Quantum Zeno effect under repeated projection

Premises. The system has a finite-dimensional state space and a time-independent Hamiltonian H, and it starts in the normalised state |ψ⟩. With ⟨…⟩ the mean in this state, define

ΔH² = ⟨(H − ⟨H⟩)²⟩ > 0,  τ_Z = ħ/ΔH,  κ = ⟨(H − ⟨H⟩)⁴⟩/ΔH⁴.

A check is an instantaneous measurement with the projectors Π = |ψ⟩⟨ψ| ("yes") and 1 − Π ("no"). It leaves the normalised projection of the state that belongs to the outcome. Between checks the state evolves with U(t) = exp(−iHt/ħ).

1. Beside "P(t) ≈ 1 − (t/τ_Z)²": where the linear term went

Problem. Bound the survival probability P(t) = |⟨ψ|U(t)|ψ⟩|² from both sides.

Solution. Let p_j be the weight of |ψ⟩ in the eigenstate of energy E_j. The amplitude is Σ p_j exp(−iE_j t/ħ). In its squared modulus the sine terms of the pairs (j, k) and (k, j) cancel:

P(t) = Σ_j Σ_k p_j p_k cos[(E_j − E_k)t/ħ].

P is therefore even in t and has no linear term. Measure the energies from ⟨H⟩, so that Σ p_j E_j = 0. Expanding the powers gives

Σ_j Σ_k p_j p_k (E_j − E_k)² = 2ΔH²,
Σ_j Σ_k p_j p_k (E_j − E_k)⁴ = (2κ + 6)ΔH⁴.

Now insert 1 − u²/2 ≤ cos u ≤ 1 − u²/2 + u⁴/24, valid for real u:

1 − (t/τ_Z)² ≤ P(t) ≤ 1 − (t/τ_Z)² + (κ + 3)(t/τ_Z)⁴/12.  (1)

The parabola is a lower bound at all times. The right side is the Taylor polynomial of P through fourth order.

2. Beside "P_N → 1": what is held fixed

Problem. Checks are made at t/N, 2t/N, …, t. Find the probability P_N that all N answer yes, and its limit for large N.

Solution. Each yes restores |ψ⟩, so each interval has the same conditional probability of success:

P_N = [P(t/N)]^N.

For N ≥ t/τ_Z, the lower bound in (1) and Bernoulli's inequality, (1 − a)^N ≥ 1 − Na for 0 ≤ a ≤ 1, give

1 − t²/(Nτ_Z²) ≤ P_N ≤ 1.

Hence P_N → 1 as N → ∞ at fixed t. This is the quantum Zeno effect.

For the exponential form, take the logarithm of the Taylor series of P. The fourth-order coefficient becomes (κ + 3)/12 − 1/2 = (κ − 3)/12, so

ln P_N = −t²/(Nτ_Z²) + (κ − 3)t⁴/(12N³τ_Z⁴) + O(N⁻⁵).  (2)

Thus P_N ≈ exp[−t²/(Nτ_Z²)], with an error of order N⁻³ in the exponent.

Hold the interval δ = t/N fixed instead, with 0 < P(δ) < 1. Then P_N = exp(−Γt), where Γ = −[ln P(δ)]/δ = δ/τ_Z² + O(δ³), and the survival probability tends to zero as t grows. Checks at a finite rate give exponential decay, and its rate vanishes with δ.

3. Beside "unread measurements": what an ignored outcome does

Problem. Model a resonantly driven two-level system, in the rotating frame, by H = ħΩσ_x/2. The σ are the Pauli matrices, with σ_z = |1⟩⟨1| − |2⟩⟨2|, and |ψ⟩ = |1⟩. A π pulse lasts t = π/Ω. It is interrupted by N equally spaced checks, the last at its end. Find P_N, and the probability W_N of ending in |2⟩ when the outcomes are ignored.

Solution. Here ΔH = ħΩ/2, so τ_Z = 2/Ω, t/τ_Z = π/2 and κ = 1. One interval has the propagator

U = cos θ − iσ_x sin θ,  θ = π/(2N).

Since ⟨1|U|1⟩ = cos θ,

P_N = [cos(π/(2N))]^(2N).  (3)

Ignoring an outcome means adding the two projected density matrices, each with its probability:

ρ → ΠρΠ + (1 − Π)ρ(1 − Π) = (ρ + σ_z ρ σ_z)/2.

This map keeps the populations and deletes the σ_x and σ_y parts of ρ. After a check, therefore, ρ = (1 + wσ_z)/2, where w is the population of |1⟩ minus that of |2⟩. The next interval produces

UρU† = [1 + w(σ_z cos 2θ − σ_y sin 2θ)]/2,

and the next check deletes the σ_y term. Each cycle multiplies w by cos 2θ = cos(π/N). Starting from w = 1, the final population (1 − w)/2 of |2⟩ is

W_N = (1 − [cos(π/N)]^N)/2.  (4)

So W₁ = 1 and W₂ = 1/2. From ln cos u = −u²/2 + O(u⁴),

W_N = π²/(4N) − π⁴/(16N²) + O(N⁻³),

which tends to zero. The second form of the map also describes a phase flip σ_z applied at random with probability 1/2. Independent random flips in place of the checks therefore suppress the transition by the same amount.

4. Beside the two formulas: why W_N is not 1 − P_N

Problem. Derive (3) and (4) from the statistics of the outcome sequences, and account for the difference between 1 − P_N and W_N.

Solution. After each check the system is in |1⟩ or |2⟩. From either state, the next check finds the other with probability q = sin²θ. The number m of changes is thus binomial, with probabilities C(N, m) q^m (1 − q)^(N−m), where C is the binomial coefficient.

An unbroken run of yes means m = 0. Its probability is (1 − q)^N, which is (3).

Ending in |2⟩ means that m is odd. Subtract the binomial expansion of [(1 − q) − q]^N from that of [(1 − q) + q]^N. The even terms cancel and the odd terms double, so the odd terms sum to [1 − (1 − 2q)^N]/2. With 1 − 2q = cos(π/N), this is (4).

The remaining sequences, with even m ≥ 2, leave |1⟩ and come back. Their probability is

B_N = 1 − P_N − W_N.

Equation (2) gives 1 − P_N = π²/(4N) − π⁴/(32N²) + O(N⁻³), so

B_N = π⁴/(32N²) + O(N⁻³).

The two notions of survival, "found in |1⟩ every time" and "found in |1⟩ at the end", agree at order 1/N and differ at order 1/N².

The plot below shows 1 − P_N, W_N and their difference B_N on logarithmic axes, for a π pulse of fixed duration and with N treated as continuous. The first two are clearly apart for a few checks, but both approach the line π²/(4N) from below as N grows. The probability B_N of leaving |1⟩ and coming back falls faster and approaches the line π⁴/(32N²), which is twice as steep.

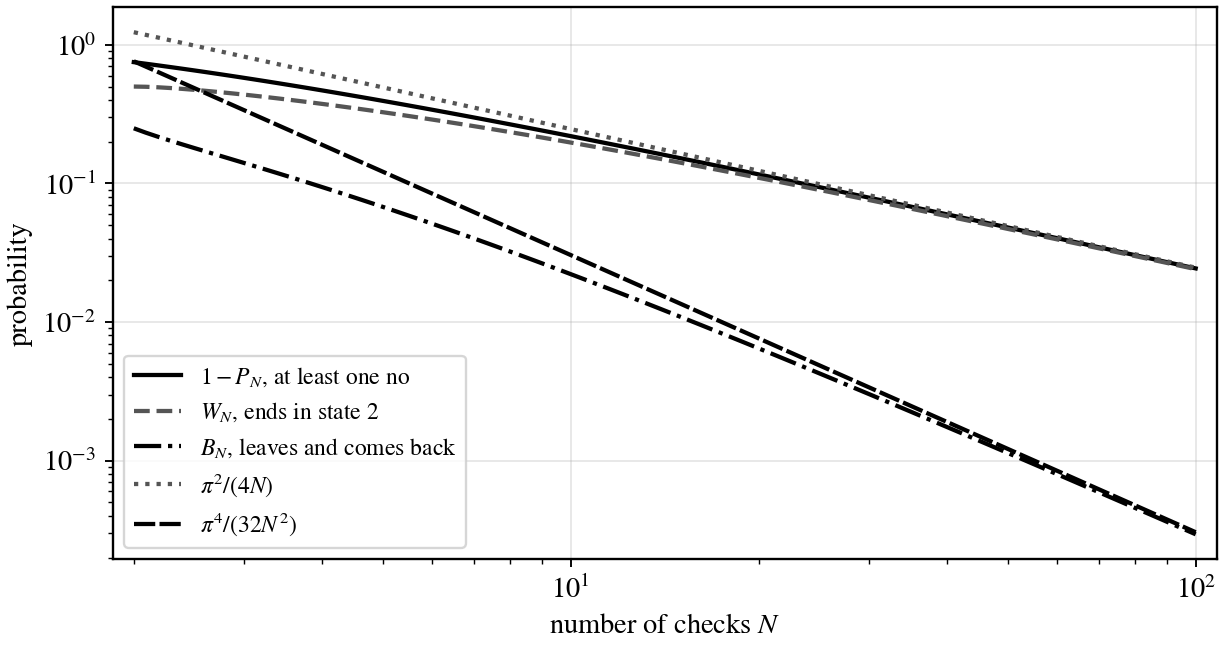

N;  P_N;  exp[−π²/(4N)];  W_N;  B_N
2;  0.2500;  0.2912;  0.5000;  0.2500
4;  0.5308;  0.5396;  0.3750;  0.0942
8;  0.7331;  0.7346;  0.2346;  0.0323
16;  0.8569;  0.8571;  0.1334;  0.0097
64;  0.9622;  0.9622;  0.0371;  0.0007

5. Beside "a polariser is a measurement": which formula applies

Problem. A photon enters in the linear polarisation |x⟩. An ideal polariser passes the component along its axis without loss and absorbs the other. With θ = π/(2N), find the transmission of (a) N stages, each a rotator through θ followed by a polariser along x, and (b) N polarisers at the angles θ, 2θ, …, Nθ from x towards y, without rotators.

Solution. Identify |x⟩ and |y⟩ with |1⟩ and |2⟩. A rotator is G(θ) = exp(−iθσ_y), so

G(θ)|x⟩ = cos θ |x⟩ + sin θ |y⟩,
G(θ)|y⟩ = −sin θ |x⟩ + cos θ |y⟩.

This is the propagator of Problem 3 with σ_y in place of σ_x. The total angle π/2 takes the place of t/τ_Z.

(a) The polariser acts as Π = |x⟩⟨x|, and [ΠG(θ)]^N |x⟩ = (cos θ)^N |x⟩. The transmission is P_N of (3). A photon that answers no is absorbed and cannot come back, so the sequences counted by B_N do not contribute. The rotators alone would deliver |y⟩; with the polarisers, the photon leaves in |x⟩ with a probability that tends to 1.

(b) Polariser k acts as Π_k = G(kθ)ΠG(−kθ). Neighbouring rotations in the product combine to G(−θ):

Π_N … Π₂Π₁ = G(Nθ)[ΠG(−θ)]^N.

Acting on |x⟩ this gives (cos θ)^N |y⟩. The transmission is again P_N, but the polarisation has followed the axes through a right angle. Arrangement (b) is the Zeno effect in a basis that turns with the polarisers.

6. Beside "unread", for light: the record must tell the histories apart

Problem. In arrangement (a), replace polariser k by a lossless element that delays the y component by d_k relative to x and does nothing else. The photon's wave packet lasts less than a time D, and the rotators act alike on all its frequencies. Find the probability of leaving in |y⟩, summed over arrival times, for d_k = 2^(k−1) D. Compare with equal delays d_k = D for N = 3.

Solution. A history lists the polarisation, x or y, at each element. Its amplitude is a product of matrix elements of G(θ), and its delay is the sum of the d_k at which it is y.

For d_k = 2^(k−1) D, the uniqueness of binary notation gives each history its own multiple of D. The packets do not overlap, so their probabilities add. Each change of polarisation contributes a factor q and each repetition a factor 1 − q. This is the count of Problem 4, and the answer is W_N. The arrival time is the unread record.

For N = 3, θ = π/6. The histories xxy, xyy, yxy and yyy have the amplitudes 3/8, 3/8, −1/8 and 3/8, and their squares sum to W₃ = 7/16. With equal delays, xyy and yxy arrive together and their amplitudes add:

2(3/8)² + (3/8 − 1/8)² = 11/32.

Equal delays thus fail to realise N unread checks.

7. Beside "N → ∞": how many polarisers to use

Problem. In arrangement (b), let each polariser pass a fraction η of the intensity along its axis and none across it. For an assumed model value η = 0.99, find the N that turns the polarisation through a right angle with the greatest transmission.

Solution. Each stage multiplies the amplitude by a further factor √η. With γ = −ln η > 0, the transmission is

T_N = exp(−γN) [cos(π/(2N))]^(2N).

Integrating tan θ ≥ θ gives ln cos θ ≤ −θ²/2 for 0 ≤ θ < π/2. Together with the inequality of arithmetic and geometric means, this yields

T_N ≤ exp[−γN − π²/(4N)] ≤ exp(−π√γ).

The middle expression is greatest at N* = π/(2√γ), where the absorption term γN equals the projection term π²/(4N). In the model N* = 15.7, and no N transmits more than 0.7298.

To find the best integer, note that T₁ = 0 and that for N > 1, treated as continuous,

d²(ln T_N)/dN² = −π²/(2N³ cos²θ) < 0.

An integer that beats both its neighbours is therefore the overall maximum. For N = 15, 16 and 17 the transmissions are 0.7294, 0.7296 and 0.7289.

The best stack of the model has 16 polarisers, each turned by 5.6° from the one before. It delivers the fraction 0.730 of the incident x-polarised light in the polarisation y, against 0.857 for the same number of ideal polarisers.